Dear colleague,

The first calculation below is wrong. It applies the screening constant of a degenerate electron gas to a hot, nondegenerate channel, and it overestimates the mobility that interface charge allows. I give it in full so that you can see the symptom, find the faulty line and follow the repair.

**The model.** I represent your 3C-SiC (111) channel by one subband of zero thickness with $g_v=3$ equivalent valleys, each taken as parabolic and isotropic with mass $m$. With spin included, the density of states per area is $D=g_v m/(\pi\hbar^2)$. The sheet lies between two dielectric half-spaces, so the permittivity is $\varepsilon=\varepsilon_0(\kappa_s+\kappa_{ox})/2$. Units are SI, and $e$ is the elementary charge.

The scatterers are point charges $e$, placed at random in the plane of the sheet with areal density $N_i$. Scattering is elastic and intravalley, and I treat it in the first Born approximation with the linearised Boltzmann equation. Screening is static, linear and local, meaning that the induced density follows the potential at the same point. The mobility $\mu$ is the drift mobility limited by these charges.

I assume $m$ = 0.35 $m_e$, dielectric constants $\kappa_s$ = 10 and $\kappa_{ox}$ = 4, and $N_i$ = 5.0 × 10¹¹ cm⁻². The operating point is $T$ = 500 K with a mobile electron density $n$ = 2.0 × 10¹² cm⁻². All the numbers that follow belong to this model.

Three relations are common to the wrong and the mended calculation. With a screening constant $q_s$, the potential energy of an electron near one charge has a Fourier transform of magnitude

$$V(q)=\frac{e^2}{2\varepsilon\,(q+q_s)}. \tag{1}$$

An electron of energy $E=\hbar^2k^2/2m$ deflected through $\theta$ transfers the wave vector $q=2k\sin(\theta/2)$. It keeps its spin and valley, so the density of final states is $m/(2\pi\hbar^2)$, and the golden rule gives

$$\frac{1}{\tau(E)}=\frac{N_i m}{2\pi\hbar^3}\int_0^{2\pi}V(q)^2\,(1-\cos\theta)\,d\theta. \tag{2}$$

With the Fermi function $f$ at chemical potential $\zeta$, both energies being counted from the subband edge,

$$\mu=\frac{e}{m}\,\frac{\int_0^\infty \tau\,E\,(-\partial f/\partial E)\,dE}{\int_0^\infty E\,(-\partial f/\partial E)\,dE}. \tag{3}$$

**The wrong attempt.** I take the Thomas–Fermi constant of the degenerate gas,

$$q_s=q_{TF}=\frac{e^2D}{2\varepsilon}\qquad\text{(wrong here)}. \tag{W1}$$

Its value is 5.67 nm⁻¹. The thermal wave number $k_T=\sqrt{2mk_BT}/\hbar$ is 0.629 nm⁻¹, so $q_{TF}/2k_T$ = 4.5. I declare the screening strong and drop $q$ from the denominator of (1), which leaves $V=1/D$. The angular integral in (2) is then $2\pi/D^2$, and the relaxation time takes the energy-independent value

$$\tau_0=\frac{\hbar^3D^2}{N_i m}=\frac{g_v^2\,m}{\pi^2\hbar N_i}.$$

Equation (3) now gives

$$\mu=\mu_0\equiv\frac{e\,g_v^2}{\pi^2\hbar N_i}\qquad\text{(wrong here)}, \tag{W2}$$

or 2770 cm²/(V s) at 500 K.

**The symptom.** The electron density is absent from (W2). Imagine lowering your gate voltage at fixed temperature and fixed $N_i$ until the channel is almost empty. According to (W2), the last few electrons screen the interface charge as well as a full channel does. Yet the screening charge is made of those electrons, so as $n\to0$ the mobility must approach its unscreened value.

That value follows from the same three relations. For $q_s=0$ we have $(1-\cos\theta)/q^2=1/(2k^2)$, and (2) becomes

$$\frac1\tau=\frac{N_i e^4}{16\,\varepsilon^2\hbar E}.$$

For Boltzmann statistics the weight in (3) is proportional to $E\,e^{-E/k_BT}$, and the weighted mean of $E$ is $2k_BT$. Hence

$$\mu_u=\frac{32\,\varepsilon^2\hbar\,k_BT}{e^3\,m\,N_i}, \tag{4}$$

which is 136 cm²/(V s). The wrong answer misses this limit by a factor of 20.3. Restoring $q$ in the denominator of (1) is no cure, because it weakens the potential and raises the mobility further.

**The faulty line.** The fault is in (W1). A potential energy $U$ shifts the local band edge and induces the density $\delta n=-(\partial n/\partial\zeta)\,U$. This density contributes $e^2\delta n/(2\varepsilon q)$ to the Fourier component of $U$. Solving for $U$ self-consistently gives (1) with

$$q_s=\frac{e^2}{2\varepsilon}\,\frac{\partial n}{\partial\zeta}. \tag{5}$$

Line (W1) replaces $\partial n/\partial\zeta$ by $D$, its value at zero temperature. But $n=D\int_0^\infty f\,dE$ and $f(1-f)\le f$, so

$$\frac{\partial n}{\partial\zeta}=\frac{D}{k_BT}\int_0^\infty f(1-f)\,dE\le\frac{n}{k_BT}.$$

With the Fermi temperature defined by $k_BT_F=n/D$, this reads $q_s\le q_{TF}\,T_F/T$. In our channel $T_F$ = 52.9 K, so (W1) exceeds the largest permitted screening constant by a factor of 9.45. My check that the screening was strong could not reveal the fault, since it used the same wrong constant.

**The mended derivation.** Integrating the Fermi function gives

$$n=Dk_BT\,\ln\!\left(1+e^{\zeta/k_BT}\right),\qquad e^{\zeta/k_BT}=e^{T_F/T}-1.$$

The derivative is $\partial n/\partial\zeta=D/(1+e^{-\zeta/k_BT})$, and (5) becomes

$$q_s=q_{TF}\left(1-e^{-T_F/T}\right). \tag{6}$$

This tends to $q_{TF}$ for $T\ll T_F$ and to the Debye value $e^2n/(2\varepsilon k_BT)$ for $T\gg T_F$. It vanishes with $n$, which removes the symptom.

At our operating point $q_s$ = 0.569 nm⁻¹ and $q_s/2k_T$ = 0.45. The screening is no longer strong, so $q$ has to stay in (1). Substituting $\theta=2\varphi$ in (2) gives $\tau=\tau_0/K(k)$, where

$$K(k)=\frac4\pi\int_0^{\pi/2}\left(\frac{q_{TF}\sin\varphi}{q_s+2k\sin\varphi}\right)^2d\varphi. \tag{7}$$

Integration by parts shows that the denominator of (3) is $n/D=k_BT_F$. With $x=E/k_BT$, the mended mobility is

$$\mu=\mu_0\,\frac{T}{T_F}\int_0^\infty\frac{x\,f(1-f)}{K(k_T\sqrt{x})}\,dx. \tag{8}$$

**Where the mass-independent limit holds.** For $T\ll T_F$ the weight in (8) concentrates at the Fermi wave number $k_F=\sqrt{2\pi n/g_v}$, and $q_s\to q_{TF}$. Expanding (7) in $2k_F/q_{TF}$ gives

$$\mu=\frac{\mu_0}{K(k_F)}=\mu_0\left[1+\frac{16}{3\pi}\,\frac{2k_F}{q_{TF}}+\dots\right]. \tag{9}$$

Thus $\mu_0=eg_v^2/(\pi^2\hbar N_i)$ is the mobility of the model under two conditions together: $T\ll T_F$ and $q_{TF}\gg2k_F$. Permittivity and density drop out because $V=1/D$ contains neither. The mass drops out because $V^2\propto m^{-2}$ cancels one factor $m$ from the final states and one from $\mu=e\tau/m$.

Cooled towards zero temperature at the same $n$, our channel has $2k_F/q_{TF}$ = 0.0722. The full integral (7) then gives 3120 cm²/(V s), which is 13 % above $\mu_0$.

**The size of the error.** The table compares four treatments at 500 K, with the integrals evaluated numerically.

| Screening constant | $q$ in the denominator of (1) | Mobility in cm²/(V s) | Ratio to mended value |
|---|---|---|---|
| Degenerate, (W1): wrong | dropped | 2770 | 8.33 |
| Degenerate, (W1): wrong | kept | 4350 | 13.1 |
| Thermal, (6) | dropped: wrong | 27.9 | 0.0840 |
| Thermal, (6): mended | kept | 333 | 1 |

The wrong attempt overestimates the mobility by a factor of 8.33. The second row isolates the effect of the wrong screening constant, a factor of 13.1; dropping $q$ had hidden part of it.

The third row shows that correcting the constant while keeping the strong-screening shortcut errs in the other direction. That treatment gives $\mu_0(q_s/q_{TF})^2$, which is a lower bound on (8), because dropping $q$ increases $V$ at every nonzero angle.

The two calculations also differ in a way you can test with the gate. If you double $n$ at 500 K and fixed $N_i$, (W2) predicts no change, whereas (8) raises the mobility of the model from 333 to 546 cm²/(V s), a factor of 1.64.

What happens to the mobility as your gate empties the channel? The plot shows (W2) and (8) against $n$ at $T$ = 500 K and $N_i$ = 5.0 × 10¹¹ cm⁻². The wrong result stays at 2770 cm²/(V s) however few electrons remain, whereas the mended one falls with $n$ and levels off at the unscreened value (4), 136 cm²/(V s).

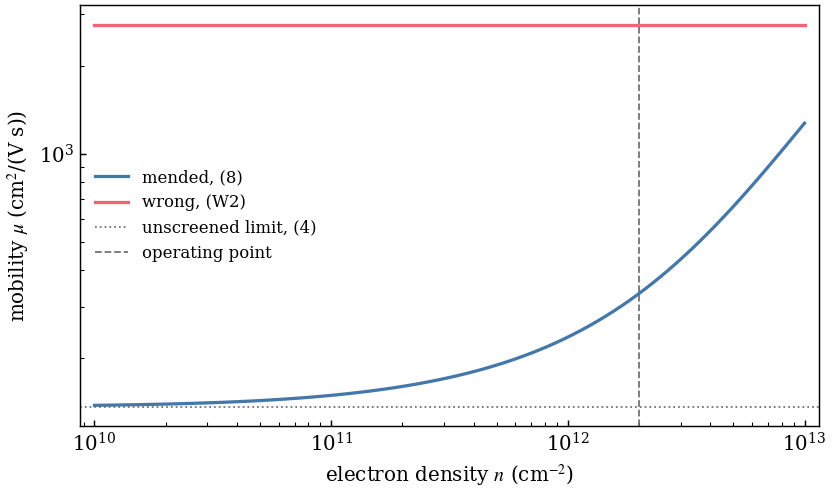

